FROST THICKNESS LIMIT SET BY SURFACE WARMING
Solution key

Problem

A capture pump binds argon process gas as frost on a cold plate during a long sputtering run. The frost surface absorbs radiation and receives the heat of condensation. This heat crosses the frost to reach the plate, so the surface warms as the frost thickens. Find the thickness at which the vapour pressure of the surface reaches a permitted value p_m, and evaluate it for a model frost.

Part 1. Premises and conventions

(a) The frost is a flat slab of fixed area. The coordinate x runs from the plate, x = 0, to the frost surface, x = L(t). Heat flows along x alone.

(b) The plate stays at temperature T_c, and the frost at x = 0 has the same temperature. The surface temperature is T_s(t) = T(L(t), t).

(c) The frost has constant number density n and does not move or compact after it is laid down. Its effective conductivity κ(T) and its heat capacity per molecule c(T) are positive, smooth functions of temperature.

(d) J is the net number of molecules condensed per area and time. It is constant, fixed by the gas feed. Growth starts from a bare plate at t = 0.

(e) The radiative flux q ≥ 0, net of emission, is constant and is absorbed at the surface.

(f) h(T) is the heat released at the surface per molecule condensed when the new solid is left at temperature T. If an arriving molecule brings the mean energy e_g and a molecule of the solid has the energy u(T), then

h(T) = e_g − u(T),   dh/dT = −c(T).   (1)

The term p/n of the solid's enthalpy per molecule is left out, so u is also its enthalpy. The energy e_g is constant, and h is positive up to the temperature limit defined below.

(g) The vapour pressure p_v(T) rises with T, and p_v(T_c) < p_m. The temperature limit T_m is defined by

p_v(T_m) = p_m,   so that T_m > T_c.   (2)

"Largest usable thickness" means the thickness L* at which T_s first reaches T_m.

Part 2. Heat balance at the surface and in the frost

Take a thin layer that moves with the surface. Per area and time it receives q from radiation and J e_g from the gas. The solid left behind takes J u(T_s). The layer itself stores no heat in the limit of zero thickness. The remainder must flow into the frost:

F = q + J e_g − J u(T_s) = q + J h(T_s).   (3)

Inside the frost, the heat flux towards the plate is

φ = κ(T) ∂T/∂x.   (4)

It is positive when the temperature rises outwards. Energy conservation in a fixed slice of frost gives

n c ∂T/∂t = ∂φ/∂x.   (5)

The boundary conditions are T = T_c at x = 0 and φ = F at x = L(t). Each new layer adds thickness at the rate

dL/dt = J/n.   (6)

Define the conductivity integral

Θ(T) = ∫ κ(T′) dT′, taken from T_c to T.   (7)

Since dΘ/dT = κ > 0, Θ rises with T. The chain rule gives ∂Θ/∂x = κ ∂T/∂x = φ. Integrating from the plate, where Θ = 0, to the surface gives

Θ(T_s) = ∫ φ dx, taken from 0 to L.   (8)

Equation (8) holds at every instant, whether or not the frost stores heat. It remains to find how φ is distributed inside the frost.

Part 3. The limit when heat storage is left out

Set c = 0. Equation (5) then gives ∂φ/∂x = 0, so φ equals its surface value F throughout the slab. Equation (1) makes h constant at the same time. Equation (8) becomes

Θ(T_s) = (q + J h) L.   (9)

The left side rises with T_s and the right side rises with L, so T_s increases with thickness. Setting T_s = T_m gives

L* = [∫ κ(T) dT from T_c to T_m] / (q + J h).   (10)

This is the required thickness law for a frost without heat storage. When c > 0, h depends on the surface temperature, and the next two parts determine which values of h bracket the answer.

Part 4. Bounds on the flux when the frost stores heat

Claim: if the surface heat input satisfies F ≤ F₂ from the start up to some time, then φ ≤ F₂ everywhere in the frost up to that time. Likewise, F ≥ F₁ implies φ ≥ F₁.

First obtain an equation for φ. Multiplying (5) by κ/(n c) gives

∂Θ/∂t = D ∂φ/∂x,   D = κ/(n c) > 0.   (11)

Differentiating (11) with respect to x, and using ∂Θ/∂x = φ, gives

∂φ/∂t = ∂/∂x (D ∂φ/∂x).   (12)

At the plate Θ stays zero, so (11) gives ∂φ/∂x = 0 at x = 0.

Now let w be φ − F₂ where this is positive, and zero elsewhere. At the surface φ = F ≤ F₂, hence w(L) = 0. Define

E(t) = ½ ∫ w² dx, taken from 0 to L(t).

Its time derivative has a contribution from the moving end and one from the change of φ:

dE/dt = ½ w(L)² dL/dt + ∫ w ∂/∂x (D ∂φ/∂x) dx.

The first term is zero because w(L) = 0. Integrate the second by parts. The end term at L vanishes because w(L) = 0, and the end term at the plate vanishes because ∂φ/∂x = 0 there. Where w is positive, ∂φ/∂x = ∂w/∂x. Therefore

dE/dt = −∫ D (∂w/∂x)² dx ≤ 0.   (13)

For a solution with bounded flux, E tends to zero as L tends to zero at the start. Since E cannot be negative and cannot grow, it remains zero. Thus w = 0 and φ ≤ F₂. For the lower bound, let w be F₁ − φ where this is positive and zero elsewhere; the same steps give w = 0 and φ ≥ F₁.

Part 5. The limit with heat storage

Follow the growth until T_s first reaches T_m. Introduce

F_c = q + J h(T_c),   F_m = q + J h(T_m).   (14)

By (1), h falls as T rises, so F_m < F_c.

Lower bound on the flux. During this growth T_s ≤ T_m, hence h(T_s) ≥ h(T_m) and F ≥ F_m > 0. Part 4 gives φ ≥ F_m. Equation (8) then gives Θ(T_s) ≥ F_m L > 0, so the surface is warmer than the plate once frost is present.

Upper bound on the flux. Since T_s ≥ T_c, it follows that h(T_s) ≤ h(T_c) and F ≤ F_c. Part 4 gives φ ≤ F_c.

Putting both bounds into (8) yields

F_m L ≤ Θ(T_s) ≤ F_c L.   (15)

The left inequality shows that T_s must reach T_m no later than L = Θ(T_m)/F_m, because L grows steadily by (6). At the moment of arrival L = L* and Θ(T_s) = Θ(T_m). Hence

Θ(T_m)/[q + J h(T_c)] ≤ L* ≤ Θ(T_m)/[q + J h(T_m)].   (16)

The left side is a guaranteed usable thickness: until the frost is that thick, its surface has not exceeded T_m. Both sides have the form of (10), with h taken at the plate temperature on the left and at the temperature limit on the right. If c tends to zero, the two values of h coincide and (16) becomes (10).

Part 6. Closed forms for the model frost

Conductivity. Assume κ(T) = κ₀ T₀/T, where κ₀ is the value at the reference temperature T₀. Then

Θ(T_m) = κ₀ T₀ ∫ dT/T = κ₀ T₀ ln(T_m/T_c).   (17)

Vapour pressure. Treat the vapour as an ideal monatomic gas and leave out the volume of the solid. Its enthalpy per molecule is (5/2) k_B T. Assume c = (5/2) k_B for the solid. The sublimation enthalpy h_s, which is the difference of the two enthalpies, is then independent of temperature, and

u(T) = (5/2) k_B T − h_s.   (18)

The Clausius–Clapeyron equation is d ln p_v/dT = h_s/(k_B T²). Integrating from T₀, where p_v = p₀, gives

ln(p_v/p₀) = (h_s/k_B)(1/T₀ − 1/T).

Setting p_v = p_m and solving for the temperature gives

1/T_m = 1/T₀ + (k_B/h_s) ln(p₀/p_m).   (19)

Arriving energy. Assume that the molecules cross to the frost without colliding, with the flux distribution of a gas at temperature T_g, and that every arriving molecule condenses. The number arriving with speed v is proportional to v³ exp[−m v²/(2 k_B T_g)] dv: two powers of v come from the volume element in velocity space and one from the rate of arrival. With s² = m v²/(2 k_B T_g), the mean kinetic energy is

e_g = k_B T_g [∫ s⁵ exp(−s²) ds]/[∫ s³ exp(−s²) ds] = 2 k_B T_g,   (20)

where both integrals run from 0 to ∞ and have the values 1 and 1/2. Equations (1), (18) and (20) give

h(T) = h_s + 2 k_B T_g − (5/2) k_B T.   (21)

Condensation flux. A throughput Q, stated as pressure times volume per time at T_g, carries Q/(k_B T_g) molecules per time. On a frost area A,

J = Q/(k_B T_g A).   (22)

Part 7. Numerical illustration: argon process-gas frost

Given conditions: T_c = 12 K, T_g = 300 K, Q = 0.4 Pa m³/s, A = 0.05 m² and p_m = 10⁻⁵ Pa. The argon mass is 39.95 amu.

Assumed parameters of the model frost: κ₀ = 0.05 W/(m K) at T₀ = 30 K, p₀ = 10⁻⁴ Pa at the same T₀, h_s = 80 meV per molecule, and mass density 1000 kg/m³. The absorbed radiation is also assumed, q = 10 W/m². The results below therefore belong to this model.

Step 1. Equation (19) gives the temperature limit T_m = 27.92 K.

Step 2. Equation (17) gives Θ(T_m) = 1.267 W/m.

Step 3. Equation (22) gives J = 1.931 × 10²¹ molecules per m² and s.

Step 4. Equation (21) gives h(T_c) = 129.1 meV and h(T_m) = 125.7 meV.

Step 5. Equation (14) gives F_c = 49.96 W/m² and F_m = 48.89 W/m².

Step 6. Equation (16) gives

25.36 mm ≤ L* ≤ 25.91 mm.

The upper bound exceeds the lower one by 2.17 %.

Step 7. Re-evaporation adds a heat input that (3) does not contain. Let J_e be the evaporating flux, so that J + J_e molecules arrive. Arriving molecules bring 2 k_B T_g each and evaporating ones remove 2 k_B T_s each. The net energy per area and time, less the energy J u(T_s) kept by the solid, is

2 k_B T_g (J + J_e) − 2 k_B T_s J_e − J u(T_s) = J h(T_s) + 2 k_B (T_g − T_s) J_e.

The additional heat is the last term. In equilibrium, evaporation balances the arrival of saturated vapour, every molecule of which condenses. Kinetic theory of an ideal gas therefore gives

J_e = p_v(T_s)/√(2π m k_B T_s).

This flux rises with T_s in the present range because h_s/(k_B T_s) > 1/2. Up to T_m the additional heat is consequently at most

ε = 2 k_B (T_g − T_c) p_m/√(2π m k_B T_m) = 0.00627 W/m².

Replacing F_c by F_c + ε in Part 5 keeps the lower bound valid. It reduces that bound by the fraction ε/(F_c + ε) = 1.26 × 10⁻⁴. The corrected guaranteed thickness is 25.35 mm. The upper bound remains valid because the additional heat is positive.

Step 7 is illustrated by the plot of the corrected guaranteed thickness against the throughput Q for q = 10 W/m², 30 W/m² and 100 W/m², with T_c = 12 K, T_g = 300 K, A = 0.05 m², p_m = 10⁻⁵ Pa and the assumed frost parameters held fixed. At small Q the curves level off, because radiation supplies most of the heat. At large Q they fall and draw together, because the heat of condensation takes over.

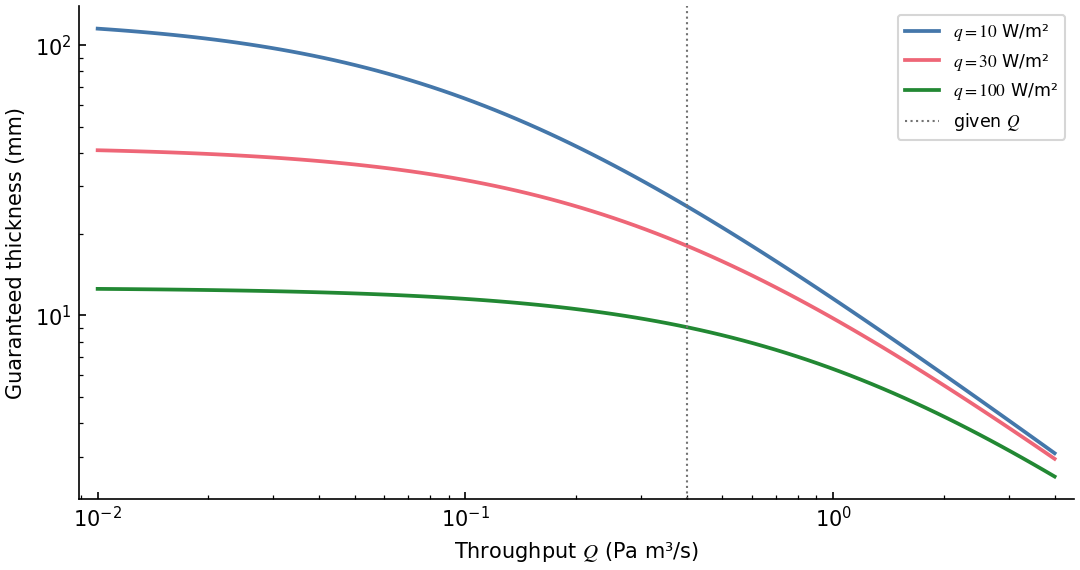

Step 8. From (6), the growth time to thickness L is n L/J, with n equal to the mass density divided by the molecular mass. The guaranteed thickness corresponds to 1.98 × 10⁵ s of continuous gas feed.

Answer

The largest usable thickness is the conductivity integral from T_c to T_m divided by q + J h when heat storage is left out. With storage it lies between the values obtained with h(T_c) and h(T_m). For the model argon frost, including re-evaporation, a thickness of 25.35 mm is guaranteed to keep the surface vapour pressure at or below 10⁻⁵ Pa.